Dissociative-excitation bias in fluorine actinometry: a three-state model behind a metal bend

1. Quantities and conventions

A remote source delivers F atoms and F₂ in an argon carrier. The gas passes a metal bend, where atoms recombine to F₂. It then enters a small probe discharge, where electrons excite one F line and one Ar line. Actinometry infers the F density from the ratio of the two lines and the known argon density n_A.

Fluorine is taken to arrive in two forms, F and F₂, with ground-state densities n_F and n₂. Their total, counted in molecules, is N = n₂ + n_F/2. The dissociated fraction is y = n_F/(n_F + 2n₂), so that

n_F = 2yN,   n₂ = (1 − y)N.   (1)

The apparent density n_app is the value inferred when all the F light is attributed to direct excitation of ground-state atoms. For y > 0 the bias is measured against the true density:

δ = (n_app − n_F)/n_F.   (2)

2. The bend fixes y

Premises:
• The bend is a tube of radius R and centre-line length L, with plug flow at constant speed u and temperature T. Fluorine is dilute, and recombination is taken to leave u unchanged.
• Densities are uniform over each cross-section.
• The atoms, of mass m, are Maxwellian with mean speed v̄ = √(8k_BT/(πm)).
• A wall collision removes an atom with probability γ. Every two removed atoms return to the gas as one F₂.
• There is no gas-phase reaction in the bend, and the wall stores no fluorine. N is therefore constant.

The atom loss per unit wall area is γn_F v̄/4. The wall area per unit volume is 2/R. The loss rate per atom is their product divided by n_F:

k_w = γv̄/(2R).

With z the distance along the tube, u dy/dz = −k_w y. For an inlet fraction y₀ the outlet fraction is

y = y₀e^(−D),   D = k_w L/u.   (3)

This gas enters the probe.

3. The three-state model

Two parents and one emitter need three states: F₂, ground-state F, and excited F* of density n*. The model has three processes:

e + F → F* + e, at rate a = n_e k₁ per atom
e + F₂ → F* + F + e, at rate b = n_e k₂ per molecule
F* → F, at rate Γ per excited atom

Here n_e is the electron density, k₁ the direct and k₂ the dissociative excitation coefficient. Γ is the sum of the radiative and quenching rates. Define

r = k₂/k₁ = b/a.

Premises: a, b and Γ are constant through the probe, with Γ > b. An F* atom decays in the same way whichever parent made it. There is no wall loss in the probe. Follow a gas parcel for a time t after it enters:

dn₂/dt = −b n₂
dn_F/dt = −a n_F + b n₂ + Γn*
dn*/dt = a n_F + b n₂ − Γn*   (4)

At t = 0, n* = 0 and (1) holds. From here on y means the value at the probe entrance unless marked otherwise.

Twice the first equation plus the other two gives zero, so fluorine nuclei are conserved:

2n₂ + n_F + n* = 2N.

The first equation gives n₂ = (1 − y)N e^(−bt). Eliminate n_F from the third:

dn*/dt + (Γ + a)n* = 2aN + (b − 2a)(1 − y)N e^(−bt).

Multiply by e^((Γ+a)t) and integrate from 0 to t:

n* = 2aN[1 − e^(−(Γ+a)t)]/(Γ + a)
   + (b − 2a)(1 − y)N[e^(−bt) − e^(−(Γ+a)t)]/(Γ + a − b).   (5)

The argon reference is a two-level atom of total density n_A. It is excited at rate c = n_e k_A and decays at rate Γ_A. From dn_A*/dt = c(n_A − n_A*) − Γ_A n_A* and n_A*(0) = 0,

n_A* = c n_A[1 − e^(−(Γ_A+c)t)]/(Γ_A + c).   (6)

4. The reading and its two limits

Both lines are taken to be optically thin and are observed at the same time t. The signals are S_F = w_F n* and S_A = w_A n_A*. Each w is a detection efficiency times the radiative rate of the line.

Define g_F = (1 − e^(−Γt))/Γ and g_A = (1 − e^(−Γ_A t))/Γ_A. To first order in n_e, (5) and (6) become

n* = g_F[2aN + (b − 2a)(1 − y)N] = n_e g_F[k₁·2yN + k₂(1 − y)N],
n_A* = n_e g_A k_A n_A.   (7)

An analyst who sets k₂ = 0 solves the ratio of these two equations for the atom density 2yN. That defines the reading:

n_app = n_A (k_A g_A)/(k₁g_F) × n*/n_A*,   (8)

where n*/n_A* = (S_F/w_F)/(S_A/w_A). The constants in (8) are taken as correctly known. Equations (5), (6) and (8) solve the model in closed form at any n_e.

Weak probe. Let n_e → 0 at fixed t, so that the probe leaves the composition unchanged. Insert (7) in (8). The factors n_e, g_F, g_A, k_A and n_A cancel:

n_app = n_F + r n₂ = N[2y + r(1 − y)].   (9)

Subtract n_F = 2yN and divide by it:

δ = r(1 − y)/(2y).   (10)

The factor (1 − y)/y compares intact with dissociated molecules. The 2 counts the two atoms from each dissociated molecule. N has dropped out, and the result holds at any t > 0.

Behind the bend, (3) turns this into

δ = (r/2)(e^D/y₀ − 1).   (11)

Recombination raises δ in two ways: it lowers n_F and it raises n₂.

Fast decay. Now keep n_e finite and let Γ, Γ_A → ∞ at fixed a, b, c and t. Then Γg_F → 1, Γ_A g_A → 1, Γ_A n_A* → c n_A, and

Γn* → 2aN + (b − 2a)(1 − y)N e^(−bt).

Since n* → 0, the dissociated fraction at the observation point is y_t = 1 − (1 − y)e^(−bt). Equation (8) gives

n_app = N[2y_t + r(1 − y_t)].   (12)

This is (9) with y_t in place of y. Measured against the local atom density 2y_t N, the bias is again (10), evaluated at y_t. Measured against the entering density 2yN, it is

δ_in = [r(1 − y)/(2y)] × [1 + (2 − r)(1 − e^(−bt))/r].   (13)

The second term in the last bracket comes from the molecules that the probe itself has split. It vanishes as bt → 0.

5. The general statement

Allow any number of excited F levels, with densities collected in a column X. Premises:
• The levels are in steady state with the local n_F and n₂.
• They are fed by single electron impacts on F and F₂, with columns of coefficients κ₁ and κ₂. The electron energy distribution is arbitrary; it fixes the values of these columns.
• Decay, quenching and transfer between levels are linear in X. They are described by an invertible matrix M that is the same for both parents.
• The signal is linear in the level densities, S_F = wᵀX, and the reference signal is S_A = n_e K_A n_A.

The balance is MX = n_e(κ₁n_F + κ₂n₂). Hence

S_F = n_e(K₁n_F + K₂n₂),   K₁ = wᵀM⁻¹κ₁,   K₂ = wᵀM⁻¹κ₂.

Take K₁ > 0. Attributing all the light to atoms gives n_app = n_A K_A S_F/(K₁S_A) = n_F + (K₂/K₁)n₂. With the local y, n₂/n_F = (1 − y)/(2y), so

δ = r(1 − y)/(2y),   r = K₂/K₁.   (14)

Comparison. The three-state model in its fast-decay limit is the case of one level: M = Γ, K₁ = w_F k₁/Γ and K₂ = w_F k₂/Γ. Then r = k₂/k₁. Further levels change the value of r and leave the form of (14) unchanged.

For example, add one higher level, fed with coefficients k₁′ and k₂′, which passes a fraction β of its decays to the observed level. The source of the observed level becomes n_e[(k₁ + βk₁′)n_F + (k₂ + βk₂′)n₂]. Therefore

r = (k₂ + βk₂′)/(k₁ + βk₁′).

The coefficients in r must include this cascade.

6. Numbers

Given conditions: T = 300 K, m = 19 amu, R = 2 cm, L = 30 cm, u = 10 m/s, y₀ = 0.9, N = 2 × 10¹⁴ cm⁻³ and n_A = 2 × 10¹⁶ cm⁻³.

Assumed parameters of the model:
• wall: γ = 0.005
• excitation: k₁ = 10⁻¹⁰ cm³/s, k₂ = 2 × 10⁻¹¹ cm³/s, k_A = 2 × 10⁻¹⁰ cm³/s
• decay: Γ = 5 × 10⁷ s⁻¹, Γ_A = 4 × 10⁷ s⁻¹
• probe: n_e = 10⁹ cm⁻³, t = 1 ms

All the results below belong to this model, not to a particular metal or spectral line.

The inputs give r = 0.200, v̄ = 578 m/s, k_w = 72.3 s⁻¹ and D = 2.17. The bend lowers the dissociated fraction to y = 0.103.

In the table the length of the bend is varied. The columns n_app and "δ, model" use the full solution (5), (6) and (8), with no limit taken, and compare it with the entering n_F. The last column is the general formula at the entering y. Densities are in cm⁻³.

L (cm) | y | n_F | n_app | δ, model | δ, general
0 | 0.9 | 3.60 × 10¹⁴ | 3.64 × 10¹⁴ | 0.011113 | 0.011111
10 | 0.437 | 1.75 × 10¹⁴ | 1.97 × 10¹⁴ | 0.12892 | 0.12890
20 | 0.212 | 8.48 × 10¹³ | 1.16 × 10¹⁴ | 0.37161 | 0.37154
30 | 0.103 | 4.12 × 10¹³ | 7.71 × 10¹³ | 0.87156 | 0.87141
60 | 0.0118 | 4.71 × 10¹² | 4.42 × 10¹³ | 8.3942 | 8.3927

In each row the model bias exceeds the general one by the relative amount 1.8 × 10⁻⁴. This is the term (2 − r)(1 − e^(−bt))/r of (13), with bt = 2.0 × 10⁻⁵.

At the outlet of the 30 cm bend the reading is 87.1 % too high. The share of the F light that comes from F₂ is δ/(1 + δ) = 0.466.

A stronger probe separates y from y_t. With an assumed n_e = 10¹² cm⁻³, bt = 0.020 and y_t = 0.121. For the same bend:

• Against the entering density, the full solution gives a bias of 1.03 and (13) gives 1.03.
• Against the local density, the full solution gives 0.728 and (14) at y_t gives 0.728.

The general statement thus refers to the composition at the place where the light is emitted.

7. Consequences

Take a weak probe and 0 < r < 2, with the same r at every position.

Floor. Equation (9) can be written n_app = N[r + (2 − r)y]. As y → 0 the true density vanishes, but the reading tends to rN, here 4.00 × 10¹³ cm⁻³. The slope with respect to y is (2 − r)N. It vanishes as r → 2, where one molecule gives as much light as two atoms.

The bend length L is varied in the figure, which compares the reading from the full solution with the two terms of (9), n_F and r n₂, at fixed r = 0.200, y₀ = 0.9, γ = 0.005 and n_e = 10⁹ cm⁻³, with the other inputs as in Section 6. The true density falls exponentially, while the reading follows it only in a short bend and then levels off at rN. The two terms cross at L = 31.7 cm, beyond which most of the F light comes from F₂.

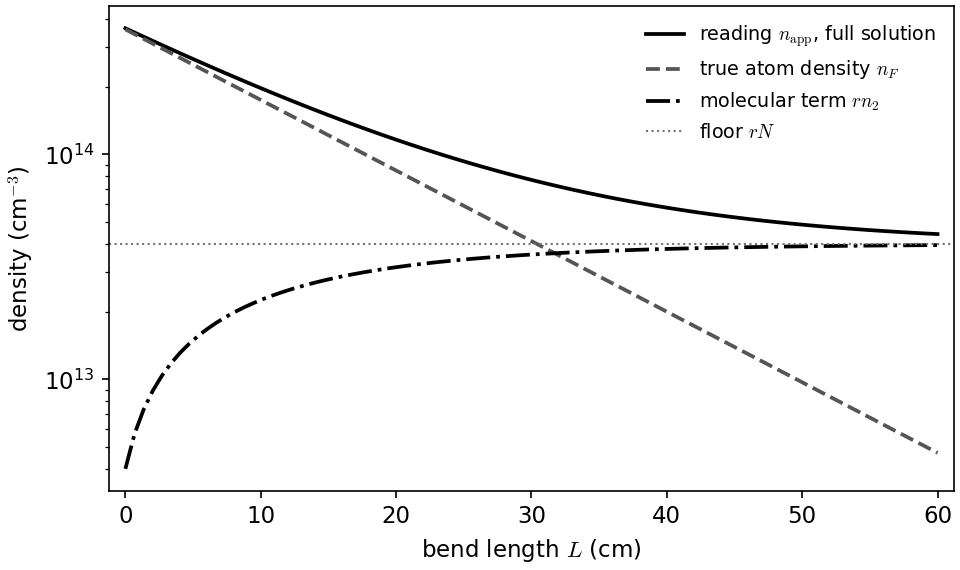

Tolerance. By (10), δ falls as y rises. The condition δ ≤ ε is equivalent to

y ≥ y_ε = r/(r + 2ε).

If y₀ ≥ y_ε, (3) converts this to L ≤ (u/k_w) ln(y₀/y_ε). For ε = 0.1 the model needs y ≥ 0.500, that is L ≤ 8.13 cm.

Apparent transmission. The bend transmits a fraction θ = e^(−D) of the atoms. The ratio of the outlet reading to the inlet reading is instead

θ_app = [r + (2 − r)y₀θ]/[r + (2 − r)y₀],

θ_app − θ = r(1 − θ)/[r + (2 − r)y₀].   (15)

The difference is positive for θ < 1. The bias does not cancel in the ratio, because the two readings are taken at different y. Here θ = 0.114 and θ_app = 0.212.

Apparent wall loss. An analyst who uses D_app = −ln θ_app in (3) obtains γ_app = γD_app/D, which is less than γ. Here D_app = 1.55 and γ_app = 0.00358, against the assumed 0.005. As D → ∞, D_app tends to

D_max = ln[1 + (2 − r)y₀/r],

which is 2.21 here. No wall probability in this model gives a larger apparent loss.

Correction. If N and r are known, (9) inverts to

y = (n_app/N − r)/(2 − r).   (16)

Using a wrong ratio r′ < 2 in (16) gives a fraction y′ with

(y′ − y)/y = (r − r′)(1 − y)/[(2 − r′)y].

The choice r′ = 0 recovers (10). With r′ = 0.15 at the outlet of the bend, the corrected density is still 23.6 % too high.

8. Worked problem

A weak probe views an Ar/F₂ stream with N = 2 × 10¹⁴ cm⁻³. With the remote source off, y = 0 and the reading is n_off = 2.4 × 10¹³ cm⁻³. With the source on, the reading behind the bend is n_on = 9 × 10¹³ cm⁻³. These readings are made up for the exercise. Assume that N, r and the constants in (8) are the same in both states. Find r, y, n_F and δ.

Solution. At y = 0, (9) gives r = n_off/N = 0.120. Insert this in (16):

y = (n_on − n_off)/(2N − n_off) = 0.176.

The true density is n_F = 2yN = 7.02 × 10¹³ cm⁻³, and (10) gives δ = 0.282.

Plain subtraction gives n_on − n_off = (1 − r/2)n_F = 6.60 × 10¹³ cm⁻³. It is too low by the fraction r/2, because it removes the light of N molecules when (1 − y)N remain.